## Resonant charge exchange and the mobility of Cs⁺ in caesium vapour

**Question.** Cs⁺ ions of mass $M$ = 133 amu and charge $q$ drift in a weak field through their parent vapour at temperature $T$ = 500 K and number density $N$ = 10¹⁵ cm⁻³. Describe the ion–atom pair by a model with one active electron, an assumed ionisation energy $I$ = 3.9 eV and the assumed gerade–ungerade splitting

$$\Delta E(R)=E_u-E_g=\lambda\,\frac{8}{e}\,I\,\kappa R\,e^{-\kappa R},\qquad \kappa=\frac{\sqrt{2m_eI}}{\hbar}.$$

Here $R$ is the internuclear distance, $e$ is the base of natural logarithms, and $\lambda=1$ initially. For $I=1/2$ hartree this is the H₂⁺ form $(4/e)Re^{-R}$ in atomic units. All results below belong to the model.

Predict by reasoning, then calculate, the response of the exchange cross section $\sigma$ and the mobility $\mu$ when:

- (a) the collision speed is raised tenfold (find the change of $\sigma$);
- (b) $T$ is doubled at fixed $N$;
- (c) $T$ is doubled at fixed pressure;
- (d) the mass of ions and atoms is raised to 137 amu;
- (e) $I$ is raised by one tenth;
- (f) $\lambda$ is doubled.

Take binary collisions in an ideal gas, two electronic states, and straight paths at constant relative speed $v\ll v_e=\sqrt{2I/m_e}$. Polarisation forces and deflection are omitted.

### Solution 1: the cross section

The electron starts on one nucleus, in the state $(|g\rangle+|u\rangle)/\sqrt2$. The two components acquire a relative phase $2\eta$. Projection on $(|g\rangle-|u\rangle)/\sqrt2$ gives the transfer probability at impact parameter $b$:

$$P(b)=\sin^2\eta,\qquad \eta=\frac1{2\hbar}\int_{-\infty}^{\infty}\Delta E\,dt .$$

For $x=\kappa b\gg1$, put $R\simeq b+v^2t^2/2b$ in the exponent and $R\simeq b$ in the prefactor. The Gaussian integral gives

$$\eta=\frac{2\sqrt{2\pi}}{e}\,\frac{\lambda v_e}{v}\,x^{3/2}e^{-x}.$$

At small $b$ the probability oscillates about $1/2$, and at large $b$ it decays. Replace it in $\sigma=2\pi\int P\,b\,db$ by a step of height $1/2$ ending at $b_0$, where $\eta=\eta_0$. To leading order in $1/x$, $b\,db$ is proportional to $d\eta/\eta$ across this edge. The step therefore preserves the area if, for $X\to\infty$,

$$\int_0^X\frac{\sin^2\eta}{\eta}\,d\eta=\tfrac12\left[\gamma+\ln 2X-\mathrm{Ci}(2X)\right]$$

approaches $\tfrac12\ln(X/\eta_0)$, with $\gamma$ Euler's constant. The cosine integral Ci tends to zero, so $\eta_0=e^{-\gamma}/2$. With $x_0=\kappa b_0>3/2$,

$$\sigma=\frac{\pi b_0^2}{2},\qquad x_0-\tfrac32\ln x_0=\ln\frac{C\lambda v_e}{v},\qquad C=4\sqrt{2\pi}\,e^{\gamma-1}.\tag{1}$$

Differentiation gives

$$s\equiv-\frac{d\ln\sigma}{d\ln v}=\frac{2}{x_0-3/2}.$$

To first order in $\ln(v/v_*)$ about a reference speed $v_*$,

$$\sqrt\sigma=A-B\ln(v/v_*),\qquad A=\sqrt{\sigma(v_*)},\quad B=sA/2.\tag{2}$$

### Solution 2: the mobility

An exchange swaps the velocities of ion and atom. This is scattering through $\pi$ in the centre-of-mass frame, so the momentum-transfer cross section is $Q=2\sigma$. With reduced mass $m_r=M/2$ and $y=m_rv^2/2k_BT$, the first Chapman–Enskog approximation reads

$$\mu=\frac{3q}{16N\bar Q}\sqrt{\frac{2\pi}{m_rk_BT}},\qquad \bar Q=\frac12\int_0^\infty y^2e^{-y}Q\,dy .$$

To first order in the spread of $\ln v$, the average equals the value at the mean of $\ln y$, which is $3/2-\gamma$. Choosing $v_*$ there,

$$\mu=\frac{3\sqrt\pi\,q}{16N\sigma(v_*)\sqrt{Mk_BT}},\qquad v_*^2=4e^{3/2-\gamma}\,\frac{k_BT}{M}.\tag{3}$$

The initial conditions give $v_*$ = 561 m/s, $x_0$ = 13.4, $b_0$ = 1.33 nm, $\sigma$ = 2.76 nm² and $\mu$ = 0.493 m²/(V s). The response coefficients are $s$ = 0.168, $A$ = 1.66 nm and $B$ = 0.139 nm. As a check on the step, numerical integration of $\sin^2\eta$ outside the radius where $\eta=5\pi$, with $P=1/2$ inside, gives 2.75 nm².

### Solution 3: prediction by reasoning

**(a)** A faster passage accumulates less phase, so the edge moves inward and $\sigma$ falls. Starting from $v_*$, equation (2) predicts the factor $(1-\tfrac s2\ln10)^2$.

**(b)** Faster atoms meet the ion more often, which lowers $\mu$ as $T^{-1/2}$. The smaller cross section, $\sigma\propto T^{-s/2}$, offsets part of this. Since $s<1$, the mobility falls: $\mu\propto T^{-(1-s)/2}$.

**(c)** The cross section changes as in (b), but now $N\propto1/T$. The dilution reverses the sign: $\mu\propto T^{(1+s)/2}$.

**(d)** Heavier partners move more slowly and accumulate more phase, so $\sigma\propto M^{s/2}$ rises. This adds to the effect of inertia, and the mobility falls: $\mu\propto M^{-(1+s)/2}$.

**(e)** Tighter binding shortens the decay length and shrinks the area scale $\kappa^{-2}\propto1/I$. The larger $v_e$ raises $x_0^2$ as $I^{s/2}$. Thus $\sigma\propto I^{-1+s/2}$ falls and $\mu\propto I^{1-s/2}$ rises.

**(f)** In (1), doubling $\lambda$ is equivalent to halving $v$. Hence $\sigma\propto\lambda^{s}$ rises and $\mu\propto\lambda^{-s}$ falls.

### Solution 4: calculation

The predictions use the initial value of $s$. The calculated entries come from solving (1) again for each change and, in (b) to (f), inserting the root in (3). All entries are changes in per cent.

| Change | $\sigma$, predicted | $\sigma$, calculated | $\mu$, predicted | $\mu$, calculated |
|---|---|---|---|---|
| (a) $v\times10$ | -34.9 | -35.3 | not asked | not asked |
| (b) $T\times2$, fixed $N$ | -5.6 | -5.7 | -25.1 | -25.0 |
| (c) $T\times2$, fixed pressure | -5.6 | -5.7 | +49.9 | +50.0 |
| (d) heavier isotope | +0.25 | +0.25 | -1.72 | -1.72 |
| (e) $I\times11/10$ | -8.4 | -8.4 | +9.1 | +9.1 |
| (f) $\lambda\times2$ | +12.3 | +11.9 | -11.0 | -10.7 |

Every predicted sign is confirmed, and the predicted and calculated ratios of new to initial value agree within 1 per cent. For small equal fractional changes, the mobility responds 5.5 times as strongly to $I$ as to $\lambda$, because $I$ sets the range of the splitting whereas $\lambda$ enters through the logarithm in (1).

The slow fall of $\sigma$ with speed is common to all the curves: for $I$ = 3.9 eV and $\lambda=1$, equation (1) gives 2.76 nm² at $v_*$ = 561 m/s and still 1.79 nm² at $10v_*$, and the approximation (2) follows it closely over the whole range shown. Doubling $\lambda$ only shifts the curve of (1) to twice the speed, which raises $\sigma(v_*)$ by 11.9 per cent, whereas raising $I$ by just one tenth lowers it by 8.4 per cent.

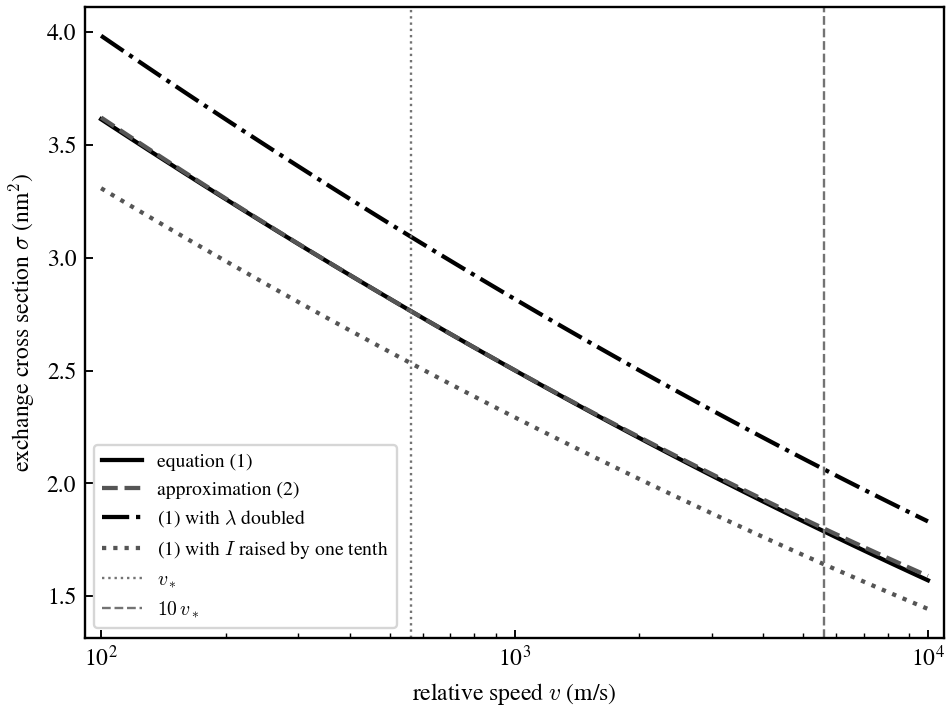

